# Roughness-limited mobility of an InGaAs/Al₂O₃ MOSFET channel at low temperature

## Problem

A model n-channel InGaAs MOSFET with an Al₂O₃ gate dielectric holds a two-dimensional electron gas against a rough interface. The material and roughness parameters below are assumed round values, so all numerical results belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Effective mass, in units of the free-electron mass | $m/m_e$ | 0.05 | assumed |
| Relative permittivity of the channel | $\varepsilon_s$ | 14 | assumed |
| Ionised acceptors per area in the depletion layer | $N_d$ | 10¹² cm⁻² | assumed |
| Rms height of the roughness | $\Delta$ | 0.5 nm | assumed |
| Correlation length of the roughness | $\Lambda$ | 3 nm | assumed |
| Electron sheet density | $n$ | 10¹² cm⁻² | given |

SI units are used, and $e>0$ is the elementary charge. The coordinate $z$ points from the oxide into the semiconductor, and $\mathbf r$ is the position in the plane of the channel. The model rests on four premises.

1. **Interface.** The oxide is an impenetrable barrier that fills $z<h(\mathbf r)$. The height $h$ is a random function with zero mean and the Gaussian autocorrelation below, which fixes the convention for $\Lambda$. Angle brackets denote the average over interface profiles.

$$\langle h(\mathbf r_0+\mathbf r)\,h(\mathbf r_0)\rangle=\Delta^2\exp(-r^2/\Lambda^2). \tag{1}$$

2. **Electrons.** They occupy the lowest subband of one isotropic, parabolic valley with twofold spin degeneracy. Their Fermi distribution is taken in the zero-temperature limit.
3. **Electrostatics.** The potential energy $V(z)$ is the Hartree energy due to the electrons and the depletion charge. The depletion charge lies deeper than the electron layer, and the field vanishes in the bulk beyond it. The scattering is unscreened: $V(z)$ keeps its flat-interface form when the barrier is displaced, and is continued smoothly to where $h<0$.
4. **Transport.** Roughness is the sole source of scattering. The perturbation is taken to first order in $h$, its rate follows from Fermi's golden rule, and the current follows from the linearised Boltzmann equation at zero magnetic field.

**Tasks**

(a) Find the Fermi wave number, the Fermi energy and the mean field $F$ acting on the electrons. Compare the Fermi energy with the subband spacing of a triangular well of slope $eF$.

(b) Derive the transport relaxation time $\tau$ and the quantum lifetime $\tau_q$, defined as the inverse of the total scattering rate.

(c) Evaluate both times, the mobility, the mean free path and the sheet resistance.

(d) Find the mobility at 5 × 10¹¹ cm⁻² and at 2 × 10¹² cm⁻² with $N_d$ fixed, and its logarithmic slope at the original density.

(e) At the original density and rms height, find the correlation length that gives the lowest mobility, and a second correlation length that gives the same mobility as in (c).

(f) At the original density and correlation length, find the largest rms height that permits a mobility of 30000 cm²/(V s).

## Solution

### (a) Fermi circle and mean field

Each spin direction supplies one state per $(2\pi)^2$ of wave-vector area and per unit channel area. Filling a circle of radius $k_F$ gives $n=2\pi k_F^2/(2\pi)^2$, so

$$k_F=\sqrt{2\pi n},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad v_F=\frac{\hbar k_F}{m}.$$

With $m$ = 4.55 × 10⁻³² kg, these are $k_F$ = 0.251 nm⁻¹, $E_F$ = 47.9 meV above the subband edge, and $v_F$ = 5.80 × 10⁵ m/s.

Let $\zeta(z)$ be the real, normalised envelope function of the lowest subband at a flat interface. It vanishes at $z=0$ and at infinity. The mean field is the confining field weighted with the electron density:

$$eF=\int_0^\infty \zeta^2\,\frac{dV}{dz}\,dz. \tag{2}$$

By Gauss's law, the field at depth $z$ is set by the charge that lies deeper than $z$. Write $P(z)=\int_z^\infty\zeta^2\,dz'$ for the fraction of the electrons beyond that depth. Within the electron layer,

$$\frac{dV}{dz}=\frac{e^2}{\varepsilon_s\varepsilon_0}\,\bigl[N_d+nP(z)\bigr].$$

Since $\zeta^2=-dP/dz$ and $P$ falls from 1 to 0, we have $\int_0^\infty\zeta^2P\,dz=\int_0^1P\,dP=1/2$, whatever the shape of $\zeta$. Equation (2) becomes

$$F=\frac{e\,(N_d+n/2)}{\varepsilon_s\varepsilon_0}. \tag{3}$$

The oxide permittivity does not appear, because the field has been expressed through the charges on the semiconductor side. Inserting the data gives

$F$ = (1.60 × 10⁻¹⁹ C × 1.50 × 10¹⁶ m⁻²) / (14 × 8.85 × 10⁻¹² C/(V m)) = 1.94 × 10⁷ V/m,

or 194 kV/cm.

A triangular well of slope $eF$ with a hard wall has Airy functions as its eigenfunctions. Its two lowest levels are separated by

$$E_{21}=(a_2-a_1)\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3},$$

where $a_1$ = 2.338 and $a_2$ = 4.088 are the magnitudes of the first two zeros of the Airy function Ai. The spacing is $E_{21}$ = 115 meV. It exceeds $E_F$, so the second subband of this comparison well is empty, in line with premise 2.

### (b) The scattering rate

**Step 1: turn the rough wall into a potential.** Measure depth from the local interface, $u=z-h(\mathbf r)$. The wall is then flat at $u=0$, and the volume element is unchanged. To first order in $h$, the potential energy and the in-plane Laplacian become

$$V(u+h)=V(u)+h\,V'(u),$$

$$\nabla_{\mathbf r}^2\;\to\;\nabla_{\mathbf r}^2-2\,\nabla h\cdot\nabla_{\mathbf r}\,\partial_u-(\nabla^2h)\,\partial_u .$$

Scattering within the lowest subband is governed by the average of the added terms over $\zeta(u)$. Both added kinetic terms contain a single $\partial_u$, and they drop out because $\int_0^\infty\zeta\zeta'\,du=\tfrac12[\zeta^2]_0^\infty=0$. By equation (2), the remaining term gives the in-plane potential

$$U(\mathbf r)=eF\,h(\mathbf r). \tag{4}$$

Where the oxide protrudes into the channel, it pushes the electrons up the potential slope and raises the subband edge by $eFh$.

**Step 2: find the roughness spectrum.** Take plane waves normalised on an area $A$ much larger than $\Lambda^2$. The matrix element for scattering from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$ is

$$U_{\mathbf k'\mathbf k}=\frac{eF}{A}\int h(\mathbf r)\exp(-i\mathbf q\cdot\mathbf r)\,d^2r.$$

Its squared modulus is a double integral over two positions. After averaging, the integrand depends on their separation through equation (1), and the integral over the remaining position gives a factor $A$. Hence

$$\langle|U_{\mathbf k'\mathbf k}|^2\rangle=\frac{e^2F^2}{A}\,S(q),$$

where $S(q)$ is the Fourier transform of the autocorrelation. That transform splits into two Cartesian Gaussian integrals, each equal to $\sqrt\pi\,\Lambda\exp(-q_j^2\Lambda^2/4)$ for the component $q_j$. Their product gives

$$S(q)=\pi\Delta^2\Lambda^2\exp(-q^2\Lambda^2/4). \tag{5}$$

**Step 3: sum over final states.** The golden rule gives the transition rate

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\langle|U_{\mathbf k'\mathbf k}|^2\rangle\,\delta(E_k-E_{k'}).$$

The scattering is elastic and conserves spin, so the sum over final states carries no spin factor.

A weak driving field perturbs the distribution by $\delta f\propto\cos\varphi$, where $\varphi$ is the angle between $\mathbf k$ and that field. Scattering through an angle $\theta$ enters the collision term with the weight $\cos\varphi-\cos(\varphi+\theta)$. The part proportional to $\sin\theta$ cancels because $W$ is even in $\theta$. What remains is $-\delta f/\tau$, with

$$\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,(1-\cos\theta).$$

Replace the sum by $A\int k'\,dk'\,d\theta/(2\pi)^2$ and use $\int k'\,dk'\,\delta(E_k-E_{k'})=m/\hbar^2$. At zero temperature the perturbation $\delta f$ sits on the Fermi circle, so $k=k'=k_F$ and

$$\frac1\tau=\frac{m\,e^2F^2}{2\pi\hbar^3}\int_0^{2\pi}S(q)\,(1-\cos\theta)\,d\theta,\qquad q^2=2k_F^2(1-\cos\theta). \tag{6}$$

**Step 4: do the angular integral.** Define

$$x=\frac{k_F^2\Lambda^2}{2}=\pi n\Lambda^2,\qquad \Gamma_0=\frac{\pi m\Delta^2\Lambda^2e^2F^2}{\hbar^3}.$$

The exponent in equation (5) is then $-x(1-\cos\theta)$, and equation (6) reads $1/\tau=\Gamma_0G(x)$ with

$$G(x)=\frac1{2\pi}\int_0^{2\pi}(1-\cos\theta)\exp[-x(1-\cos\theta)]\,d\theta. \tag{7}$$

The modified Bessel functions of integer order $\nu$ have the representation

$$I_\nu(x)=\frac1{2\pi}\int_0^{2\pi}\cos(\nu\theta)\exp(x\cos\theta)\,d\theta.$$

The term 1 in the weight $1-\cos\theta$ therefore yields $I_0$, and the term $\cos\theta$ yields $I_1$. Thus $G(x)=\exp(-x)[I_0(x)-I_1(x)]$, and under premises 1 to 4

$$\boxed{\frac1\tau=\frac{\pi m\Delta^2\Lambda^2e^2F^2}{\hbar^3}\,\exp(-x)\,\bigl[I_0(x)-I_1(x)\bigr]} \tag{8}$$

The total scattering rate is the same sum without the weight $1-\cos\theta$:

$$\frac1{\tau_q}=\Gamma_0\exp(-x)\,I_0(x),\qquad \frac{\tau}{\tau_q}=\frac{I_0(x)}{I_0(x)-I_1(x)}. \tag{9}$$

### (c) Numerical values

To keep the units visible, group the prefactor into two energies. One is the rms fluctuation $eF\Delta$ of the subband edge, and the other is $E_\Lambda=\hbar^2/(m\Lambda^2)$:

$$\Gamma_0=\frac{\pi\,(eF\Delta)^2}{\hbar\,E_\Lambda}.$$

An energy squared, divided by an energy and by an action, is an inverse time. The data give

- $eF\Delta$ = 19.4 meV/nm × 0.5 nm = 9.69 meV,
- $E_\Lambda$ = 169 meV,
- $\Gamma_0$ = π × (9.69 meV)² / (0.658 meV ps × 169 meV) = 2.65 ps⁻¹.

The argument of the Bessel functions is $x$ = 0.283. There $\exp(-x)$ = 0.7537, $I_0$ = 1.020 and $I_1$ = 0.1428, so $G$ = 0.661. Equation (8) gives

$1/\tau$ = 2.65 ps⁻¹ × 0.661 = 1.75 ps⁻¹, or **$\tau$ = 0.571 ps**.

Equation (9) gives $\tau_q$ = 0.491 ps and $\tau/\tau_q$ = 1.16. The transport time is the longer of the two because the spectrum (5) favours small deflections, which remove little forward momentum.

For a parabolic band the Boltzmann equation gives the Drude mobility $\mu=e\tau/m$:

$\mu$ = 1.60 × 10⁻¹⁹ C × 5.71 × 10⁻¹³ s / 4.55 × 10⁻³² kg = 2.01 m²/(V s),

that is, **$\mu$ = 2.01 × 10⁴ cm²/(V s)**.

The mean free path is $\ell=v_F\tau$ = 331 nm, so $k_F\ell$ = 83.1. The sheet resistance is $1/(ne\mu)$ = 311 Ω per square.

### (d) Dependence on density

At fixed roughness, $\mu\propto1/[F^2G(x)]$. The density enters twice, through $F$ in equation (3) and through $x=\pi n\Lambda^2$. Repeating the calculation gives the following values, with $E_F<E_{21}$ in each row.

| $n$ (cm⁻²) | $E_F$ (meV) | $E_{21}$ (meV) | $F$ (kV/cm) | $x$ | $G$ | $\mu$ (cm²/(V s)) |
|---|---|---|---|---|---|---|
| 5 × 10¹¹ | 23.9 | 102 | 162 | 0.141 | 0.811 | 2.36 × 10⁴ |
| 10¹² | 47.9 | 115 | 194 | 0.283 | 0.661 | 2.01 × 10⁴ |
| 2 × 10¹² | 95.8 | 140 | 259 | 0.565 | 0.447 | 1.67 × 10⁴ |

From the first row to the last, $F^2$ grows by a factor of 2.56 while $G$ shrinks by a factor of 1.81. The mobility falls by their quotient, 1.41.

For the local slope, use $I_0'=I_1$ and $I_1'=I_0-I_1/x$. These give $G'=-2G+\exp(-x)I_1/x$, so

$$g(x)\equiv-\frac{d\ln G}{d\ln x}=2x-\frac{I_1}{I_0-I_1}. \tag{10}$$

The function $g$ is positive, because the integrand of equation (7) is non-negative and decreases as $x$ grows. Combining equations (3) and (10),

$$\frac{d\ln\mu}{d\ln n}=-\frac{n}{N_d+n/2}+g(x). \tag{11}$$

The first term, −0.667, expresses the stronger field pressing the electrons against the interface. The second, 0.403, expresses the larger wave-vector transfer needed for a given deflection, at which the spectrum (5) is weaker. The net slope at the original density is **−0.264**, so the field term dominates here.

### (e) Dependence on correlation length

At fixed $n$ and $\Delta$, substitute $\Lambda^2=2x/k_F^2$ in the prefactor:

$$\frac1\tau=\frac{2\pi m\Delta^2e^2F^2}{\hbar^3k_F^2}\;x\,G(x). \tag{12}$$

For $x\to0$, equation (7) gives $G\to1$, and the rate vanishes as $\Lambda^2$. For $x\to\infty$, the integral is concentrated at small angles. Setting $1-\cos\theta\simeq\theta^2/2$ and integrating over all real $\theta$ gives $G\simeq(8\pi x^3)^{-1/2}$, so

$$\frac1\tau\simeq\frac{\sqrt\pi\,m\Delta^2e^2F^2}{\hbar^3k_F^3\Lambda}\qquad(k_F\Lambda\gg1).$$

The rate vanishes at both ends and therefore has a maximum in between. There the logarithmic derivative of $xG$ is zero, which means $g(x)=1$, or by equation (10)

$$I_0(x)=2x\,[I_0(x)-I_1(x)].$$

The numerical root is $x_*$ = 0.790, equivalent to $k_F\Lambda_*$ = 1.26. The lowest mobility occurs at **$\Lambda_*$ = 5.01 nm** and equals 1.42 × 10⁴ cm²/(V s).

The assumed correlation length is shorter than $\Lambda_*$, so a longer one on the other side of the maximum gives the same rate. Solving $x_2G(x_2)=xG(x)$ = 0.187 on that side gives $x_2$ = 1.99, or **$\Lambda_2$ = 7.96 nm**.

A mobility at one density thus leaves the correlation length ambiguous, even when $\Delta$ is known. The ratio in equation (9), which contains neither $\Delta$ nor $F$, separates the two interfaces: $\tau/\tau_q$ is 1.16 for $\Lambda$ = 3 nm and 3.30 for $\Lambda_2$.

The minimum of $\tau$ at $\Lambda_*$ makes its curve pass twice through the value of part (c), at $\Lambda$ = 3 nm and at $\Lambda_2$ = 7.96 nm. The plot shows both times from equations (8) and (9) against the correlation length, with $n$ = 10¹² cm⁻², $N_d$ = 10¹² cm⁻² and $\Delta$ = 0.5 nm held fixed. The quantum lifetime nearly coincides with $\tau$ at short correlation lengths but keeps falling beyond $\Lambda_*$, so the two interfaces of equal mobility differ in $\tau_q$.

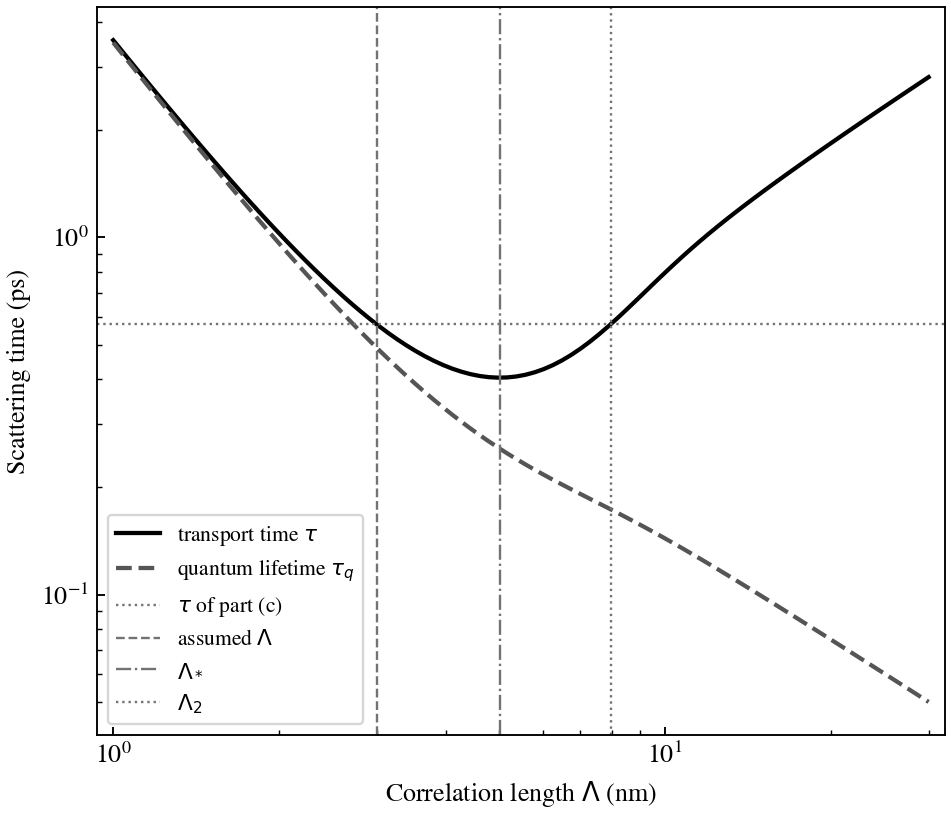

### (f) Roughness budget

The rms height enters equation (8) through the factor $\Delta^2$ and does not affect $x$. At fixed $n$ and $\Lambda$ the mobility therefore scales as $\Delta^{-2}$, and a target mobility $\mu_t$ requires

$$\Delta\le\Delta_{\max}=\Delta_0\sqrt{\mu/\mu_t},$$

where $\Delta_0$ and $\mu$ are the height and mobility of part (c). Inserting them,

$\Delta_{\max}$ = 0.5 nm × (2.01 m²/(V s) ÷ 3 m²/(V s))$^{1/2}$ = **0.409 nm**.

Equations (10) and (12) give the sensitivities of the mobility to the two roughness parameters:

$$\frac{\partial\ln\mu}{\partial\ln\Delta}=-2,\qquad\frac{\partial\ln\mu}{\partial\ln\Lambda}=-2\,[1-g(x)].$$

The second equals −1.19 at the operating point. In this model channel, a small fractional reduction of either parameter raises the mobility, and a reduction of the rms height gains more than the same fractional reduction of the correlation length.